# Radiation-limited pulling speed of a thin vertical ribbon

## Premises and conventions

A crystalline ribbon of thickness $t$ is pulled vertically from its melt at constant speed $V$. The growth front is at rest at $x=0$, and the solid occupies $x>0$ and moves upward. The solid has density $\rho$, latent heat of fusion $L$ per unit mass, melting temperature $T_m$ and thermal conductivity $k(T)$. Temperatures are absolute, and $\sigma$ is the Stefan–Boltzmann constant. The conducted heat flux $q=-k\,dT/dx$ (Fourier's law) is positive upward, and its value in the solid at the front is $q_m$.

The following premises hold unless a problem replaces one of them.

- **P1.** The state is steady, $t$ and $\rho$ are constant, and the front is flat and at $T_m$.
- **P2.** The ribbon is thin, so that one temperature $T(x)$ describes each cross-section. It is wide, so that radiation from its edges is left out.
- **P3.** The ribbon is opaque and grey, with constant emissivity $\varepsilon$. Both faces radiate to surroundings at zero temperature. They receive no radiation from the melt and exchange no heat with a gas.
- **P4.** The sensible heat carried by the moving solid is left out.
- **P5.** The ribbon extends to $x\to\infty$, and no heat is conducted out through its far end: $q\to0$ there.
- **P6.** The melt is nowhere colder than $T_m$, so the heat flux $q_l$ that it conducts into the front satisfies $q_l\ge0$.
- **P7.** The conductivity of the solid is $k=k_mT_m/T$, where $k_m$ is its value at the melting point.

## Problem 1. Heat balance at the growth front

Relate the pulling speed to the heat fluxes on the two sides of the front. For a given $q_m$, find the largest speed that the premises allow.

**Solution.** Enclose the front in a control volume of vanishing height. In the steady state the mass flux that enters as liquid equals the mass flux $\rho V$ that leaves as solid. Let $h_l$ and $h_s$ be the enthalpies per unit mass of liquid and solid at $T_m$, so that $L=h_l-h_s$. Per unit area, the energy entering from below equals the energy leaving above:

$$q_l+\rho Vh_l=q_m+\rho Vh_s .$$

Hence

$$\rho LV=q_m-q_l . \tag{1}$$

Conduction into the solid has to remove both the latent heat and the heat arriving from the melt. Since $q_l\ge0$ by P6,

$$V\le\frac{q_m}{\rho L}, \tag{2}$$

with equality when the melt supplies no heat to the front. It remains to find the flux $q_m$ that the radiating ribbon draws from the front.

## Problem 2. Heat balance along the ribbon

(a) Derive the differential equation for $T(x)$.

(b) Show that $q$ is positive and that $T$ falls monotonically from $T_m$ to zero.

**Solution.** (a) Take a slice of width $w$ between $x$ and $x+dx$. Heat is conducted through the cross-section $wt$. By P3 no radiation travels inside the solid, and each of the two faces, of area $w\,dx$, emits $\varepsilon\sigma T^4$ per unit area. By P4 the motion of the solid adds no term. The balance is

$$wt\,[q(x)-q(x+dx)]=2w\,dx\;\varepsilon\sigma T^4 .$$

The width cancels, and

$$\frac{dq}{dx}=-\frac{2\varepsilon\sigma}{t}\,T^4 . \tag{3}$$

With Fourier's law this becomes

$$\frac{d}{dx}\left(k\,\frac{dT}{dx}\right)=\frac{2\varepsilon\sigma}{t}\,T^4 , \tag{4}$$

subject to $T(0)=T_m$ and $q\to0$ as $x\to\infty$. Neither the equation nor these conditions contain $V$ or $q_l$. The flux $q_m$ is therefore the same at every pulling speed.

(b) By (3), $q$ decreases with $x$. Since it tends to zero, it is positive at finite $x$. Then $dT/dx=-q/k$ is negative, and $T$ falls monotonically to a limit that is zero or positive. Integration of (3) over the whole ribbon gives

$$t\,q_m=2\varepsilon\sigma\int_0^\infty T^4\,dx . \tag{5}$$

A positive limit of $T$ would make this integral infinite. For a finite flux $q_m$ the limit is zero.

## Problem 3. The conducted flux as a function of temperature

Without solving for $T(x)$, find $q$ as a function of $T$ for an arbitrary positive conductivity $k(T)$ for which $kT^4$ is integrable. Obtain $q_m$.

**Solution.** Because $T(x)$ is monotonic, $T$ can replace $x$ as the independent variable. The chain rule and Fourier's law give

$$\frac{dq}{dx}=\frac{dq}{dT}\,\frac{dT}{dx}=-\frac{q}{k}\,\frac{dq}{dT}.$$

Inserting this in (3) separates the variables:

$$q\,\frac{dq}{dT}=\frac{2\varepsilon\sigma}{t}\,k(T)\,T^4 . \tag{6}$$

The left side is the derivative of $q^2/2$. At the far end $T$ and $q$ both vanish, by Problem 2 and P5. Integrating from there to the temperature $T$ gives

$$q(T)^2=\frac{4\varepsilon\sigma}{t}\int_0^{T}k(u)\,u^4\,du . \tag{7}$$

The factor 4 is the product of a factor 2 from the two faces and a factor 2 from the integration of $q\,dq$. The flux is the positive root, and at the front

$$q_m=\left[\frac{4\varepsilon\sigma}{t}\int_0^{T_m}k(u)\,u^4\,du\right]^{1/2}. \tag{8}$$

## Problem 4. The limiting speed

(a) Evaluate the flux for the conductivity law P7 and find the maximum pulling speed.

(b) Find how the speed and the mass output per unit width scale with thickness, and find the greatest thickness that can be pulled at a prescribed speed.

(c) Compare the result with that for a conductivity equal to $k_m$ at all temperatures.

**Solution.** (a) With P7 the integrand is $k_mT_mu^3$, so the integral converges at its lower limit although $k$ diverges there:

$$\int_0^{T}\frac{k_mT_m}{u}\,u^4\,du=\frac{k_mT_mT^4}{4}.$$

The factor $1/4$ cancels the factor 4 in (7), leaving

$$q=q_0\left(\frac{T}{T_m}\right)^2,\qquad q_0=\sqrt{\frac{\varepsilon\sigma k_mT_m^5}{t}} . \tag{9}$$

At the front $q_m=q_0$. With no heat input from the melt, (2) becomes an equality and gives the radiation-limited pulling speed

$$\boxed{\,V_{\max}=\frac{1}{\rho L}\sqrt{\frac{\varepsilon\sigma k_mT_m^5}{t}}\,} \tag{10}$$

under premises P1 to P7. The quantity under the root has the unit $\mathrm{W^2/m^4}$ and $\rho L$ has the unit $\mathrm{J/m^3}$, so the quotient is a speed. By (1), steady growth at a lower speed requires the melt to supply

$$q_l=\rho L\,(V_{\max}-V). \tag{11}$$

A speed above $V_{\max}$ would require $q_l<0$, which P6 excludes.

(b) At fixed material parameters $V_{\max}\propto t^{-1/2}$, so doubling the limiting speed requires one quarter of the thickness. The mass output per unit width, $\rho tV_{\max}$, is proportional to $t^{1/2}$. Solving the condition $V\le V_{\max}$ for the thickness gives

$$t\le t_{\max}=\frac{\varepsilon\sigma k_mT_m^5}{(\rho LV)^2}. \tag{12}$$

(c) For constant conductivity the integral in (8) equals $k_mT_m^5/5$. The front flux, and with it the limiting speed, is then $\sqrt{4/5}$ = 0.894 times the value for P7. The law P7 gives the higher speed because its conductivity exceeds $k_m$ at every temperature below $T_m$, which increases the integral in (8).

## Problem 5. Temperature profile and cooling length

(a) Find $T(x)$ and the temperature gradient at the front.

(b) Integrate the emitted power over the profile and show that at $V=V_{\max}$ it equals the rate of release of latent heat.

(c) Find the height below which half of the power is emitted.

**Solution.** (a) Put $\theta=T/T_m$. With P7, Fourier's law reads $q=-(k_mT_m/\theta)\,d\theta/dx$, and by (9) this flux equals $q_0\theta^2$. Therefore

$$\frac{d\theta}{dx}=-\frac{\theta^3}{\ell},\qquad \ell=\frac{k_mT_m}{q_0}=\sqrt{\frac{k_mt}{\varepsilon\sigma T_m^3}} , \tag{13}$$

which defines the cooling length $\ell$. The equation is equivalent to $d(\theta^{-2})/dx=2/\ell$. With $\theta(0)=1$ its solution is

$$T(x)=\frac{T_m}{\sqrt{1+2x/\ell}} . \tag{14}$$

The magnitude of the gradient at the front is

$$G=\frac{T_m}{\ell}=\frac{q_0}{k_m}. \tag{15}$$

(b) The power emitted by both faces between the front and the height $x$, per unit width, is

$$P(x)=2\varepsilon\sigma T_m^4\int_0^x\frac{dx'}{(1+2x'/\ell)^2}=\varepsilon\sigma T_m^4\,\ell\;\frac{2x}{\ell+2x}. \tag{16}$$

For the whole ribbon the last fraction tends to 1. Inserting $\ell$ from (13),

$$P(\infty)=\varepsilon\sigma T_m^4\,\ell=\sqrt{\varepsilon\sigma k_mT_m^5\,t}=t\,q_0=\rho Lt\,V_{\max}.$$

This is the latent heat released per unit time and width at the limiting speed, and it agrees with (5). The ribbon emits as much as two faces of height $\ell/2$ held at $T_m$ would emit.

(c) The fraction $2x/(\ell+2x)$ equals $1/2$ at $x=\ell/2$. By (14) the temperature at that height is $T_m/\sqrt2$.

## Problem 6. What "thin" requires

Heat reaches the faces through a temperature difference across the thickness. Estimate this difference from the one-dimensional solution, and state the condition under which the solution is consistent with P2.

**Solution.** Let $z$ be the distance from the mid-plane and $q_z$ the flux toward a face. The steady local heat balance is $\partial q_z/\partial z=-\partial q/\partial x$. For the estimate, insert the one-dimensional result (3) on the right. Symmetry requires $q_z=0$ at $z=0$, so

$$q_z=\frac{2\varepsilon\sigma T^4}{t}\,z .$$

At $z=t/2$ this equals the emitted flux $\varepsilon\sigma T^4$. With $k$ evaluated at $T(x)$, the mid-plane is warmer than the faces by

$$\Delta T=\int_0^{t/2}\frac{q_z}{k}\,dz=\frac{\varepsilon\sigma T^4t}{4k}.$$

Using P7 and the definition of $\ell$,

$$\frac{\Delta T}{T}=\frac14\left(\frac{t}{\ell}\right)^2\theta^4 . \tag{17}$$

The estimate is largest at $\theta=1$. The description by a single temperature in each cross-section is thus consistent when $t\ll\ell$.

## Problem 7. Warm surroundings and a finite radiating length

Find the limiting speed for each of the following changes, made separately.

(a) The surroundings are black and at a temperature $T_a<T_m$, which the ribbon approaches far from the front.

(b) The surroundings are cold, but the ribbon radiates up to a height $H$ and is insulated above it, so that $q(H)=0$.

**Solution.** (a) By Kirchhoff's law the grey faces absorb the fraction $\varepsilon$ of the incident radiation. In (3) and (6), $T^4$ is then replaced by $T^4-T_a^4$, and the flux vanishes at $T=T_a$. With $a=T_a/T_m$,

$$q_m^2=\frac{4\varepsilon\sigma k_mT_m}{t}\int_{T_a}^{T_m}\frac{u^4-T_a^4}{u}\,du=q_0^2\left(1-a^4+4a^4\ln a\right).$$

By (2) the limiting speed is

$$V_a=V_{\max}\sqrt{1-a^4+4a^4\ln a}. \tag{18}$$

The expression under the root tends to 1 as $a\to0$ and vanishes at $a=1$. Its derivative, $16a^3\ln a$, is negative between these values. Warming the surroundings therefore lowers the limit monotonically from $V_{\max}$ to zero.

(b) Let $\theta_e$ be the reduced temperature at $x=H$. Integrating (6) from this point, where $q=0$, gives

$$q=q_0\sqrt{\theta^4-\theta_e^4}.$$

Fourier's law in the form $dx=-k\,dT/q$ then fixes the length:

$$\frac{H}{\ell}=\int_{\theta_e}^1\frac{d\theta}{\theta\sqrt{\theta^4-\theta_e^4}}=\frac{\arccos\theta_e^2}{2\theta_e^2}.$$

The integral follows from the substitution $\theta^2=\theta_e^2/\cos\psi$, which turns the integrand into $d\psi/(2\theta_e^2)$. Write $\theta_e^2=\cos\varphi$ with $0<\varphi<\pi/2$. The front flux is then $q_0\sin\varphi$, and the limiting speed $V_H$ is given by

$$V_H=V_{\max}\sin\varphi,\qquad \frac{\varphi}{2\cos\varphi}=\frac{H}{\ell}. \tag{19}$$

The function $\varphi/(2\cos\varphi)$ rises monotonically from zero to infinity on this interval, so each $H$ gives one root. The speed $V_H$ increases with $H$ and tends to $V_{\max}$ as $H/\ell\to\infty$.

## Problem 8. Bounds on the effect of sensible heat

Drop P4 and give the solid a constant specific heat $c$. Keep the other premises, with $T\to0$ far from the front, and take $q_l=0$. Show that a steady speed $V>0$ lies below the value (10), and find a lower bound for it.

**Solution.** The moving solid carries the enthalpy flux $\rho cVT$, up to a constant, in addition to the conducted flux. The slice balance becomes

$$\frac{d}{dx}\left(q+\rho cVT\right)=-\frac{2\varepsilon\sigma}{t}\,T^4 . \tag{20}$$

At a point where $dT/dx=0$ this gives $k\,d^2T/dx^2>0$, so $T$ has no maximum at $x>0$. A positive function that tends to zero and has no such maximum cannot rise anywhere, and a stationary point would be followed by a rise. Hence $dT/dx<0$ and $q>0$, and $T$ can again serve as the variable:

$$q\,\frac{dq}{dT}=\frac{2\varepsilon\sigma}{t}\,kT^4-\rho cV\,q .$$

Introduce

$$y=\frac{q}{q_0},\qquad v=\frac{V}{V_{\max}},\qquad S=\frac{cT_m}{L}.$$

With P7 and $q_0=\rho LV_{\max}$ the equation becomes $y\,dy/d\theta=2\theta^3-Svy$. Integration from the far end, where $y=0$ and $\theta=0$, gives

$$y(\theta)^2=\theta^4-2Sv\int_0^\theta y\,d\theta' . \tag{21}$$

The integral is positive, so $0<y<\theta^2$. It follows that the integral of $y$ from 0 to 1 lies between 0 and $1/3$. At the front, (1) with $q_l=0$ requires $y(1)=v$. Equation (21) at $\theta=1$ therefore yields

$$1-\tfrac23Sv<v^2<1 .$$

The left inequality places $v$ above the positive root of $v^2+\tfrac23Sv-1=0$. Thus

$$\sqrt{1+\frac{S^2}{9}}-\frac S3<\frac{V}{V_{\max}}<1 . \tag{22}$$

The faces now have to emit the sensible heat as well as the latent heat, and (10) remains an upper bound on the speed. The two bounds meet as $S\to0$, where (10) is recovered.

## Problem 9. A model germanium ribbon

A germanium ribbon is 500 µm thick. The compiled thermal conductivity of germanium is $k_r$ = 58 W/(m K) (Ioffe Institute), with no temperature stated. Model the ribbon by P1 to P7, assuming that this value applies at $T_r$ = 300 K. The remaining parameters of the model are also assumed:

| Assumed parameter | Value |
|---|---|
| Melting temperature $T_m$ | 1200 K |
| Density $\rho$ | 5300 kg/m³ |
| Latent heat $L$ | 500 kJ/kg |
| Emissivity $\varepsilon$ | 0.5 |
| Specific heat $c$, for part (d) | 400 J/(kg K) |

Use $\sigma$ = 5.670 × 10⁻⁸ W/(m² K⁴).

(a) Find the maximum pulling speed.

(b) Find the cooling length, the gradient at the front and the emitted power per unit width. Check that the ribbon is thin.

(c) Decide whether steady growth is possible at 0.4 mm/s and at 1 mm/s.

(d) Find the separate effects of surroundings at 300 K, of a radiating length of 50 mm, and of sensible heat.

**Solution.** All the values below are those of the model, since they rest on its assumed parameters.

(a) By P7 the product $kT$ is constant, so $k_m=k_rT_r/T_m$ = 14.5 W/(m K). Equation (9) gives the front flux $q_0$ = 143 W/cm². The latent heat per unit volume is $\rho L$ = 2650 J/cm³. By (10),

$V_{\max}=q_0/(\rho L)$ = **0.540 mm/s**,

which corresponds to 32.4 mm of ribbon per minute.

(b) Equation (13) gives $\ell$ = 12.2 mm, and (15) gives $G$ = 98.6 K/mm. The two faces together emit $tq_0$ = 7.15 W per centimetre of width. Half of this power leaves within 6.08 mm of the front, and at that height the temperature has fallen to 849 K.

The ratio $t/\ell$ is 0.0411. The largest value of the estimate (17) is $\Delta T$ = 0.51 K. This is less than a thousandth of $T_m$, consistent with the thin-ribbon premise.

(c) The speed 0.4 mm/s is below $V_{\max}$. Steady growth is possible, and by (11) it requires a heat flux of 37.0 W/cm² from the melt.

The speed 1 mm/s exceeds $V_{\max}$, so no steady state satisfying the premises exists at the given thickness. By (12), reaching this speed requires a thickness of at most 146 µm.

(d) For the warm surroundings $a$ = 0.25. Equation (18) gives $V_a$ = 0.533 mm/s, a reduction of 1.3 %.

For the finite radiating length $H/\ell$ = 4.11. The root of (19) is $\varphi$ = 1.40 rad, so $V_H$ = 0.532 mm/s, a reduction of 1.5 %.

For the sensible heat $S$ = 0.96, and (22) confines $V/V_{\max}$ between 0.730 and 1. The steady speed without heat input from the melt then lies between 0.394 and 0.540 mm/s.

Each of the three changes lowers the speed. The radiation-limited value $V_{\max}$ = 0.540 mm/s is thus an upper bound for the 500 µm model ribbon in all three cases.

The thickness $t$ is varied in the figure, at the fixed material parameters of the model, to compare $V_{\max}$ with $V_H$ for $H$ = 50 mm and with the lower bound (22) for $S$ = 0.96. The limit $V_{\max}$ falls as $t^{-1/2}$, passing through 1 mm/s at $t$ = 146 µm, and the lower bound stays at 0.730 times this limit. The speed $V_H$ nearly coincides with $V_{\max}$ for thin ribbons and drops further below it for thick ones, because the cooling length grows as $t^{1/2}$ while $H$ is fixed.

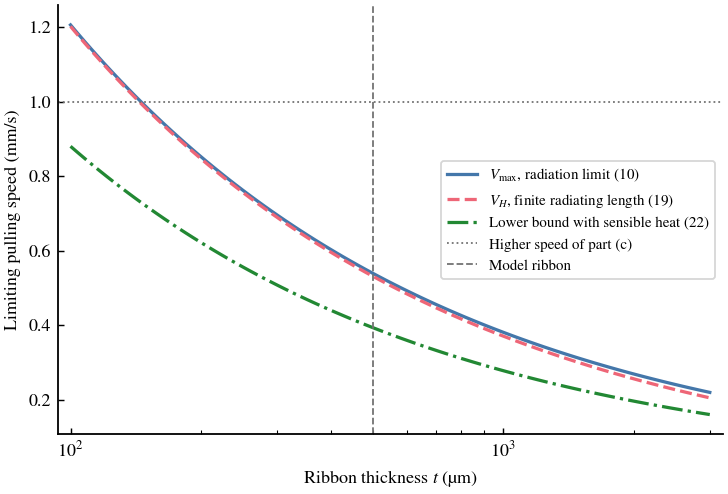

